# Largest InN fraction before liquid indium forms

## Premises and conventions

- The solid is $\mathrm{In}_x\mathrm{Ga}_{1-x}\mathrm{N}$, in equilibrium with an ideal gas. Reduced pressures are $P_i=p_i/p^\circ$ with $p^\circ=1$ bar.
- The activity of InN in the solid is $a=G(x)\,x$, with pure solid InN as reference, so $a=1$ at $x=1$.
- The liquid is pure indium, with no dissolved gallium. Its saturation pressure is $P_\text{sat}$.
- The chemical potentials of solid and liquid do not depend on total pressure.

## General statement

Equilibrium of $\mathrm{In(g)+NH_3=InN+\tfrac32 H_2}$ reads

$$K=\frac{G(x)\,x\;P_{\mathrm{H_2}}^{3/2}}{P_{\mathrm{In}}\,P_{\mathrm{NH_3}}}
\quad\Rightarrow\quad
P_{\mathrm{In}}=\frac{G(x)\,x\;P_{\mathrm{H_2}}^{3/2}}{K\,P_{\mathrm{NH_3}}}.$$

Moving indium from vapour to liquid changes the Gibbs energy by $-RT\ln(P_{\mathrm{In}}/P_\text{sat})$ per mole. Liquid is therefore not favoured when $P_{\mathrm{In}}\le P_\text{sat}$:

$$\boxed{\,G(x)\,x\le A,\qquad A=\frac{K\,P_{\mathrm{NH_3}}P_\text{sat}}{P_{\mathrm{H_2}}^{3/2}}\,}$$

If $G(x)\,x$ rises continuously and strictly from 0 to 1, there are two cases:

- $A<1$: the largest fraction $x_m$ is the one root of $G(x_m)\,x_m=A$.
- $A\ge1$: every $x\le1$ satisfies the inequality.

## Smallest model: two cation sites

Build the crystal from independent cells with two distinguishable cation sites each. Relative to the pure nitrides, a cell with two like cations has energy 0 and a mixed cell has energy $w\ge 0$. Put $\eta=e^{-w/k_BT}$, so $0<\eta\le1$.

Let $q$ be the fraction of cells in each of the two mixed arrangements. Then

| Cell | Fraction |
|---|---|
| In, In | $x-q$ |
| In, Ga | $q$ |
| Ga, In | $q$ |
| Ga, Ga | $1-x-q$ |

The free energy of mixing per cell, in units of $k_BT$, is

$$f=-2q\ln\eta+2q\ln q+(x-q)\ln(x-q)+(1-x-q)\ln(1-x-q).$$

**Step 1: minimise over $q$.** Setting $\partial f/\partial q=0$ gives

$$q^2=\eta^2(x-q)(1-x-q).$$

The second derivative $2/q+1/(x-q)+1/(1-x-q)$ is positive, so this is the minimum. The root is

$$q=\frac{2\eta\,x(1-x)}{\eta+\sqrt{\eta^2+4(1-\eta^2)\,x(1-x)}}.$$

**Step 2: activity.** Inserting the minimum condition into $f$ leaves

$$f=x\ln(x-q)+(1-x)\ln(1-x-q).$$

Since $\partial f/\partial q=0$, the total slope is $f'=\ln(x-q)-\ln(1-x-q)$. A cell holds two cations, so

$$\ln a=\tfrac12\left[f+(1-x)f'\right]=\tfrac12\ln(x-q).$$

Hence

$$a=\sqrt{x-q},\qquad G(x)=\frac{\sqrt{x-q}}{x}.$$

By exchange of the two cations, the GaN activity is $b=\sqrt{1-x-q}$.

**Step 3: solve for $x$.** The minimum condition is now $q=\eta ab$. Adding the four cell fractions, and counting indium, gives

$$a^2+2\eta ab+b^2=1,\qquad x=a^2+\eta ab.$$

At the onset of liquid indium $a=A\le1$. The non-negative root is $b=-\eta A+\sqrt{1-(1-\eta^2)A^2}$, so

$$\boxed{\,x_m=(1-\eta^2)A^2+\eta A\sqrt{1-(1-\eta^2)A^2}\,}$$

**Step 4: check that this is a cap.** With $u=\sqrt{1-(1-\eta^2)A^2}$,

$$\frac{dx_m}{dA}=\eta u+(1-\eta^2)A\left(2-\frac{\eta A}{u}\right).$$

For $0\le A\le1$ we have $u\ge\eta$, hence $\eta A/u\le1$ and the slope is positive. Also $x_m=0$ at $A=0$ and $x_m=1$ at $A=1$. The activity thus rises strictly with $x$, as the general statement requires.

## Limits

- $w=0$: $\eta=1$, $G=1$ and $x_m=A$, the ideal alloy.
- $w>0$, $0<x<1$: the square root in $q$ exceeds $\eta$, so $q<x(1-x)$. Then $x-q>x^2$ and $G>1$. The cap lies below the ideal value: $x_m<A$ for $0<A<1$.
- $A\to1$: the slope $dx_m/dA$ tends to 1 for every $\eta$, so $1-x_m=1-A$ to first order.

The case $A=1$ defines a threshold hydrogen pressure

$$P^*=(K\,P_{\mathrm{NH_3}}P_\text{sat})^{2/3},\qquad A=\left(\frac{P^*}{P_{\mathrm{H_2}}}\right)^{3/2}.$$

Just above it, to first order,

$$1-x_m=\frac32\left(\frac{P_{\mathrm{H_2}}}{P^*}-1\right).$$

## Numbers for a model alloy at 600 °C

Assumed parameters of the model:

- mixed-cell energy $w$ = 60 meV
- equilibrium constant $K$ = 10⁸
- saturation pressure $P_\text{sat}$ = 2 × 10⁻⁹

The ammonia pressure at equilibrium is set to $P_{\mathrm{NH_3}}$ = 0.2. These give $\eta$ = 0.450 and $P^*$ = 0.117. The hydrogen pressures below are set values.

| $P_{\mathrm{H_2}}$ | $A$ (ideal cap) | $x_m$ (two-site model) | $G(x_m)$ |
|---|---|---|---|
| 0.12 | 0.962 | 0.960 | 1.00 |
| 0.14 | 0.764 | 0.716 | 1.07 |
| 0.16 | 0.625 | 0.545 | 1.15 |

All three caps are In-rich, $x_m>\tfrac12$. More hydrogen lowers the cap because $A\propto P_{\mathrm{H_2}}^{-3/2}$.

The plot below shows the largest InN fraction against hydrogen pressure for the ideal alloy and for the two-site model with $w$ = 60 meV, both at 600 °C with $P_{\mathrm{NH_3}}$ = 0.2 and the same $K$ and $P_\text{sat}$ as above. Up to $P^*$ every composition is allowed; just above it the two caps fall together, and then the two-site cap drops below the ideal one.

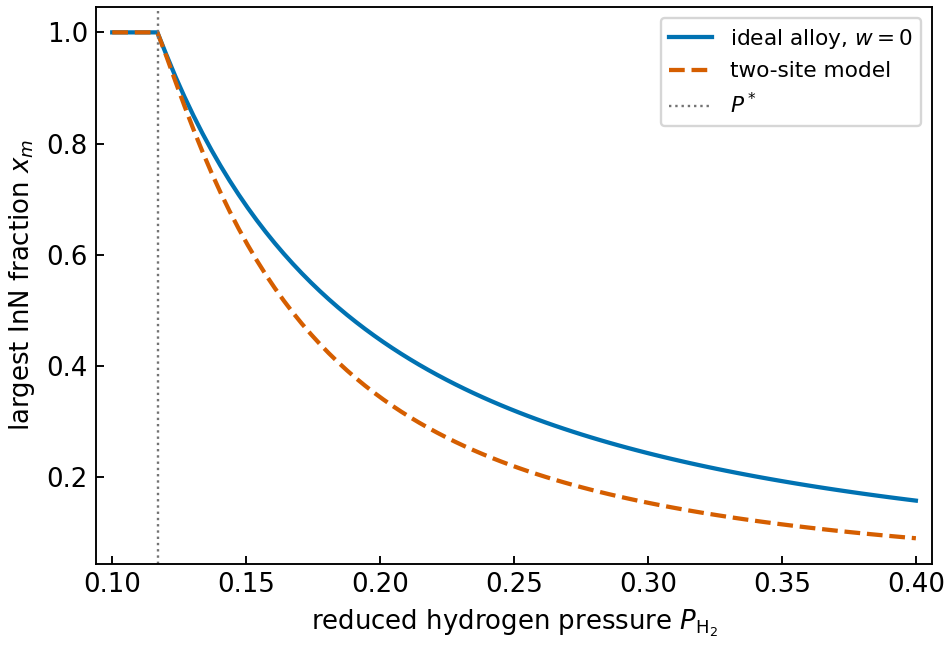

**Comparison with the general statement.** For the middle row, solve $G(x)\,x=A$ numerically with $G(x)=\sqrt{x-q}/x$. The root is $x$ = 0.71643; the closed form gives 0.71643. Inserting this fraction into the equilibrium expression returns $P_{\mathrm{In}}$ = 2.00 × 10⁻⁹, the assumed saturation pressure.

## Problem

In the same model, which hydrogen pressure is the largest that permits $x$ = 0.8 without liquid indium?

**Solution.** Read the general inequality in the other direction:

$$P_{\mathrm{H_2}}\le\left[\frac{K\,P_{\mathrm{NH_3}}P_\text{sat}}{G(x)\,x}\right]^{2/3}.$$

1. The mixed-cell fraction is $q$ = 0.111.
2. The activity is $G(x)\,x=\sqrt{x-q}$ = 0.830.
3. The largest reduced hydrogen pressure is 0.132, which is 0.132 bar.

Putting this pressure into the closed form for $x_m$ returns the required fraction.